# Debye–Falkenhagen dispersion: limits and scaling

## Model and dimensionless groups

**Student:** A drifting ion leaves its cloud of countercharge behind, and the cloud pulls it back. Why should a faster field raise the conductivity?

**Lecturer:** The distortion takes time to form, and we can calculate how much of it survives at each frequency. Use SI units and $\beta=1/k_BT$. Take a uniform solvent whose permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and viscosity $\eta$ do not depend on frequency. It holds point ions with charges $e_+=z_+e$ and $e_-=-z_-e$, at mean densities obeying $z_+n_+=z_-n_-\equiv\rho$. They perform overdamped Brownian motion with constant diffusion coefficients $D_\pm$, for now without hydrodynamic coupling. The uniform field is the real part of $\mathbf E\,e^{-i\omega t}$, and we work to first order in $E$. With $a=\pm$, define

$$\ell=\frac{\beta e^2}{4\pi\varepsilon},\qquad \kappa_a^2=\frac{\beta n_ae_a^2}{\varepsilon}=4\pi\ell\rho z_a,\qquad \kappa^2=\kappa_+^2+\kappa_-^2,\qquad D=D_++D_- .$$

Independent ions would drift at $\mathbf v_a=\beta D_ae_a\mathbf E$ and give the conductivity $\sigma_0=\varepsilon(D_+\kappa_+^2+D_-\kappa_-^2)$.

**Student:** Can't dimensional analysis do the rest?

**Lecturer:** It supplies the variables. At fixed valences, $\sigma/\sigma_0$ depends on $\ell$, $\kappa$, $D_+$, $D_-$ and $\omega$. Five quantities built from length and time form three groups. Choose the coupling $\kappa\ell$, the ratio $m=D_-/D_+$ and the reduced frequency $x=\omega\tau$, where

$$\tau=\frac{\varepsilon}{\sigma_0}=\frac{1}{q\kappa^2D},\qquad q=\frac{z_+D_++z_-D_-}{(z_++z_-)D}. \tag{1}$$

Thus $x$ is also the ratio of the solvent's displacement current to the current $\sigma_0E$. The dependence on the three groups has to come from the dynamics.

## The relaxation term

**Student:** Then show me that the cloud relaxes with this particular $\tau$.

**Lecturer:** Assume weak coupling, so that density fluctuations obey the linearised drift–diffusion and Poisson equations with thermal noise. Let $\delta n_a(\mathbf k)=\int\delta n_a\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, and let $S_{ab}=\langle\delta n_a\,\delta n_b^*\rangle/V$ in a volume $V$. Then

$$\partial_tS=-AS-SA^\dagger+2k^2\,\mathrm{diag}(D_an_a),$$

$$A_{ab}=(D_ak^2+i\mathbf k\cdot\mathbf v_a)\,\delta_{ab}+\frac{\beta D_an_ae_ae_b}{\varepsilon},$$

where $\mathbf v_a$ is the instantaneous drift and the diagonal source is the noise. At zero field, with $A=A^0$, the stationary solution is

$$S^0_{ab}=n_a\delta_{ab}-\frac{\beta n_an_be_ae_b}{\varepsilon(k^2+\kappa^2)}.$$

The field adds the source $-i\mathbf k\cdot(\mathbf v_a-\mathbf v_b)S^0_{ab}$, which is antisymmetric in $a$ and $b$. Any antisymmetric $2\times2$ matrix $J$ obeys $A^0J+J(A^0)^T=(\mathrm{tr}\,A^0)J$, and here

$$\mathrm{tr}\,A^0=D(k^2+q\kappa^2)=Dk^2+1/\tau .$$

So $1/\tau$ is the relaxation rate of the distortion at long wavelength. The first-order amplitudes are $S_{+-}^{(1)}=-S_{-+}^{(1)}=\psi$, with

$$\psi=-\frac{i\mathbf k\cdot(\mathbf v_+-\mathbf v_-)\,S^0_{+-}}{D(k^2+p^2)},\qquad p=\kappa\sqrt{q(1-ix)},\qquad \mathrm{Re}\,p>0. \tag{2}$$

**Student:** That is a correlation function. I asked about a current.

**Lecturer:** The correlation exerts a mean force per volume on the cations,

$$\mathbf F_+=\frac{e_+e_-}{\varepsilon}\int\frac{d^3k}{(2\pi)^3}\,\frac{i\mathbf k\,\psi}{k^2},$$

and the opposite force on the anions. By neutrality both species feel the same extra field, $\Delta\mathbf E=\mathbf F_+/(\rho e)$. Insert $\mathbf v_+-\mathbf v_-=\beta eq(z_++z_-)D\,\mathbf E$, take the angular average, which gives $1/3$, and use

$$\int\frac{d^3k}{(2\pi)^3}\frac{1}{(k^2+\kappa^2)(k^2+p^2)}=\frac{1}{4\pi(\kappa+p)}. \tag{3}$$

The result is $\Delta E/E=-z_+z_-q\ell\kappa^2/[3(\kappa+p)]$. Since $\sigma=\sigma_0(1+\Delta E/E)$,

$$\sigma(\omega)=\sigma_0\,[1-\delta\,f(x)],\qquad \delta=\frac{z_+z_-\,q\,\kappa\ell}{3(1+\sqrt q)},\qquad f(x)=\frac{1+\sqrt q}{1+\sqrt{q(1-ix)}}. \tag{4}$$

This is the Debye–Falkenhagen dispersion: the static relaxation term $\delta$ is multiplied by $f$, with $f(0)=1$.

## Low and high frequency

**Student:** With $ix$ under the root, I expect the conductivity to change linearly at low frequency.

**Lecturer:** The linear term is imaginary. Write $s=\sqrt q$ and $g=s/(1+s)$, so that $1/f=1+g(\sqrt{1-ix}-1)$. With $\sqrt{1-ix}=1-ix/2+x^2/8+\dots$,

$$f=1+\frac{ig}{2}x-\frac{g(1+2g)}{8}x^2+O(x^3). \tag{5}$$

The real conductivity therefore starts to rise as $\omega^2$. Define a permittivity increment by $\sigma=\mathrm{Re}\,\sigma-i\omega\,\Delta\varepsilon$. Then $\Delta\varepsilon/\varepsilon=\delta\,\mathrm{Im}f/x$, which tends to $g\delta/2$ at zero frequency.

**Student:** And at high frequency a relaxation time gives $\mathrm{Re}\,f\propto\omega^{-2}$.

**Lecturer:** That would follow from $1/(1-ix)$, which is not our function. Put $u=qx=\omega/(D\kappa^2)$, so that $f=(1+s)/(1+\sqrt{q-iu})$, and expand in $u^{-1/2}$:

$$f=(1+s)\left[\frac{e^{i\pi/4}}{u^{1/2}}-\frac{i}{u}+\left(1-\frac q2\right)\frac{e^{3i\pi/4}}{u^{3/2}}+O(u^{-2})\right].$$

The two parts are

$$\mathrm{Re}f=\frac{1+s}{\sqrt{2u}}\left[1-\frac{1-q/2}{u}+\dots\right],\qquad \mathrm{Im}f=\frac{1+s}{\sqrt{2u}}\left[1-\sqrt{\frac2u}+\dots\right]. \tag{6}$$

Both decay as $\omega^{-1/2}$, and the imaginary part approaches its asymptote more slowly. Hence $\sigma\to\sigma_0$, while $\Delta\varepsilon$ falls as $\omega^{-3/2}$.

**Student:** Where does a square root come from, if each mode relaxes exponentially?

**Lecturer:** From the spread of the rates $Dk^2+1/\tau$. Modes with $k$ above $\sqrt{\omega/D}$ still follow the field. For them the integrand of (3) goes as $k^2\,dk/k^4$, and its integral from $\sqrt{\omega/D}$ upward is $\sqrt{D/\omega}$. This diffusion length takes over the role of the screening length.

## The crossover

**Student:** Two limits don't prove a steady rise between them. And I suppose the midpoint is at $\omega\tau=1$?

**Lecturer:** One substitution settles both points. Set $x=\sinh2\theta$ and $C=\cosh\theta$, so that $\sqrt{1-ix}=\cosh\theta-i\sinh\theta$. Then

$$\mathrm{Re}f=\frac{(1+s)(1+sC)}{N},\qquad N=1-s^2+2sC+2s^2C^2,$$

$$\frac{d\,\mathrm{Re}f}{dC}=-\frac{s(1+s)(1+s^2+4sC+2s^2C^2)}{N^2}<0 .$$

Since $C$ grows with $x$, the real conductivity rises monotonically from $\sigma_0(1-\delta)$ towards $\sigma_0$. Half of the rise is complete when $\mathrm{Re}f=1/2$, which reduces to $2C^2-2C=1/g^2$. Therefore

$$x_{1/2}=2C\sqrt{C^2-1},\qquad C=\frac12\left(1+\sqrt{1+\frac{2}{g^2}}\right). \tag{7}$$

For $q=1/2$ this gives $x_{1/2}=$ 9.33. At $\omega\tau=1$ the rise has covered just 7.0 per cent of its range.

The plot below shows both parts of $f$ from (4) against $x=\omega\tau$ for $q=1/2$, on logarithmic axes, with their common leading term from (6). The real part, which is the conductivity deficit in units of $\sigma_0\delta$, stays close to 1 up to $x\approx1$ and falls through $1/2$ only at $x_{1/2}=$ 9.33. The imaginary part first grows linearly, passes through a broad maximum, and joins the $\omega^{-1/2}$ asymptote much later than the real part does.

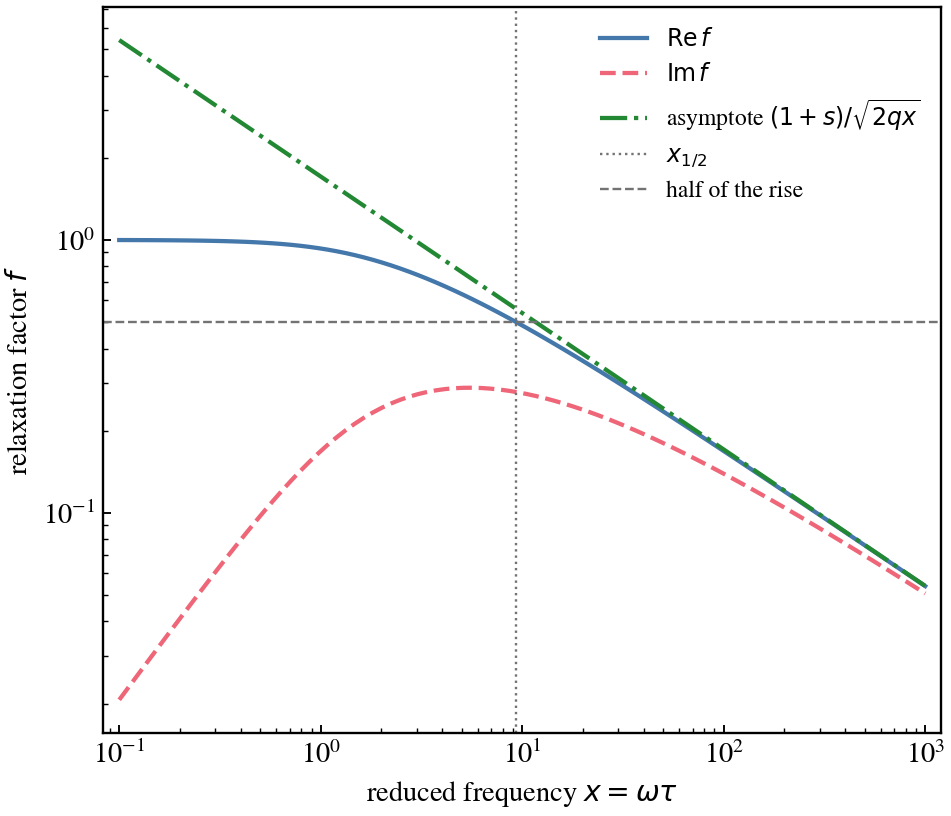

## Mobilities and valences

**Student:** Suppose the anion barely moves. Shouldn't $\tau$ diverge?

**Lecturer:** No, because the rates of the two species add. For $m\ll1$, equation (1) gives

$$\tau=\frac{1-(z_-/z_+)\,m+O(m^2)}{D_+\kappa_+^2},\qquad q=\frac{z_++(z_--z_+)\,m+O(m^2)}{z_++z_-}.$$

The faster ion sets the time. For $m\gg1$, exchange the labels and replace $m$ by $1/m$. The crossover lies at $m=z_+/z_-$, where both species contribute equally to $1/\tau$.

**Student:** Could an extreme $q$ bring the midpoint down to $x=1$?

**Lecturer:** By (1), $q$ is a weighted mean of $z_+/(z_++z_-)$ and $z_-/(z_++z_-)$. It lies between 0 and 1, equals $1/2$ for a symmetric salt at any $m$, and needs very unequal valences to approach either end. For small $q$, equation (7) gives $sC=1/\sqrt2+(1+\sqrt2)s/2+\dots$, and near $q=1$ it gives $C=2+(1-q)/3+\dots$. The respective midpoints are

$$x_{1/2}=\frac{1+(2+\sqrt2)\sqrt q+\dots}{q},\qquad x_{1/2}=4\sqrt3\left[1+\frac{7}{18}(1-q)+\dots\right].$$

Because $C$ in (7) decreases as $q$ grows, $x_{1/2}$ exceeds $4\sqrt3$ for every binary salt in this model.

## Concentration and viscosity

**Student:** So a viscous solvent, with its long $\tau$, gives a larger effect?

**Lecturer:** It gives the same relative effect at a lower frequency. Assume Stokes friction with radii $R_\pm$, so that $D_\pm=k_BT/(6\pi\eta R_\pm)$. At fixed radii and valences, (1) and (4) scale as

$$\tau\propto\frac{\varepsilon\eta}{\rho},\qquad \delta\propto\frac{\rho^{1/2}}{(\varepsilon T)^{3/2}} .$$

The viscosity cancels from $\delta$. Dilution also lengthens $\tau$, but it reduces $\delta$.

**Student:** Does the square-root law in concentration survive at a fixed frequency?

**Lecturer:** On the concentrated side it does. There $x\propto1/\rho$ is small, and (5) gives a deficit $\delta\,\mathrm{Re}f\propto\rho^{1/2}$ with the relative correction $-g(1+2g)x^2/8$. On the dilute side, (6) gives

$$\delta\,\mathrm{Re}f=\frac{z_+z_-q\,\ell\kappa^2}{3}\sqrt{\frac{D}{2\omega}}\left[1-\left(1-\frac q2\right)\frac{D\kappa^2}{\omega}+\dots\right],$$

which is linear in $\rho$. The deficit is half its static value $\delta$ at $\kappa^2=\omega/(qDx_{1/2})$.

**Student:** You have left out the solvent that the cloud drags along.

**Lecturer:** Add it to first order, with steady Stokes flow as the premise. The equilibrium cloud of ion $a$ has the charge density $-e_a\kappa^2e^{-\kappa r}/(4\pi r)$, and the Oseen mobility averaged over directions is $1/(6\pi\eta r)$. Integrating their product over space gives the extra velocity $-e_a\kappa\mathbf E/(6\pi\eta)$. The conductivity then changes by

$$\Delta\sigma_{\rm ep}=-\frac{\varepsilon k_BT\kappa^3}{6\pi\eta}.$$

This electrophoretic term contains no $\omega$. It lowers both plateaus equally and leaves the height and the midpoint of the rise unchanged.

## The premises as inequalities

**Student:** May I follow the $\omega^{-1/2}$ tail as far as I like?

**Lecturer:** Follow it as far as the premises hold. The equilibrium cation–anion correlation, the transform of $S^0_{+-}/(n_+n_-)$, is $z_+z_-\ell\,e^{-\kappa r}/r$, which is small for $r\gg z_+z_-\ell$. The integral (3) contains the lengths $1/\kappa$ and $1/|p|$. Weak coupling requires that both be large compared with $z_+z_-\ell$, and the point-ion premise requires that both be large compared with the radii. Since $|p|\to\sqrt{\omega/D}$, weak coupling confines the tail to

$$D\kappa^2\ll\omega\ll\frac{D}{(z_+z_-\ell)^2}, \tag{8}$$

a window whose ends differ by the factor $(z_+z_-\kappa\ell)^{-2}$.

For the field, note that $k/|k^2+p^2|\le1/(2\sqrt q\,\kappa)$. Equation (2) then gives $|\psi|/S^0_{+-}\le E/E_*$, with

$$E_*=\frac{2\kappa k_BT}{\sqrt q\,(z_++z_-)\,e}.$$

We take $E\ll E_*$ as the premise of linear response.

## Numbers for a model of NaCl in glycerol

**Student:** How long is $\tau$, then, for NaCl in glycerol?

**Lecturer:** Represent that solution by a fully dissociated 1:1 salt, so that $q=1/2$. Assume the round values $\varepsilon_r=$ 40, $\eta=$ 1 Pa s, $R_+=$ 0.2 nm and $R_-=$ 0.15 nm. All the following results belong to this model and are not measured properties of the solution.

At 300 K we have $\ell=$ 1.39 nm and $D=$ 2.56 × 10⁻¹² m²/s. With the molar concentration $c=\rho/N_A$ and the midpoint frequency $\nu_{1/2}=x_{1/2}/(2\pi\tau)$:

| $c$ (mol/m³) | $1/\kappa$ (nm) | $\kappa\ell$ | $\delta$ (%) | $\tau$ (ms) | $\nu_{1/2}$ (Hz) |
|---|---|---|---|---|---|
| 0.001 | 218 | 0.00639 | 0.0624 | 37.0 | 40.1 |
| 0.01 | 68.9 | 0.0202 | 0.197 | 3.70 | 401 |
| 0.1 | 21.8 | 0.0639 | 0.624 | 0.370 | 4010 |

For the middle row, $\sigma_0=$ 9.57 × 10⁻⁸ S/m and the static increment of $\varepsilon_r$ is 0.0164. The electrophoretic term lowers the conductivity by 0.249 per cent of $\sigma_0$ at each frequency. The dispersion for that row follows, with the last column taken from (5) in the first two lines and from (6) in the last two.

| $\omega\tau$ | $\omega/2\pi$ (Hz) | $\mathrm{Re}f$ | $\mathrm{Im}f$ | $\mathrm{Re}f$ from the series |
|---|---|---|---|---|
| 0.3 | 12.9 | 0.9918 | 0.0607 | 0.9915 |
| 1 | 43.0 | 0.9302 | 0.1685 | 0.9053 |
| 9.33 | 401 | 0.5000 | 0.2772 | 0.4690 |
| 100 | 4300 | 0.1685 | 0.1391 | 0.1682 |

**Student:** Does the last line still respect your premises?

**Lecturer:** The window (8) runs from 86.0 Hz to 210 kHz in $\omega/2\pi$, and that line lies inside it, with $\ell|p|=$ 0.14. The radii are smaller than $\ell$, so weak coupling implies the point-ion condition. The field scale is $E_*=$ 5.31 × 10⁵ V/m.

**Student:** And if I hold the frequency fixed, or thin the solvent?

**Lecturer:** At 1 kHz, the deficit is half its static value at $c=$ 0.0249 mol/m³. If instead the assumed viscosity is lowered to 0.001 Pa s, the middle row has $\tau=$ 3.70 × 10⁻⁶ s and its midpoint moves to 401 kHz. The total rise remains 0.197 per cent of $\sigma_0$.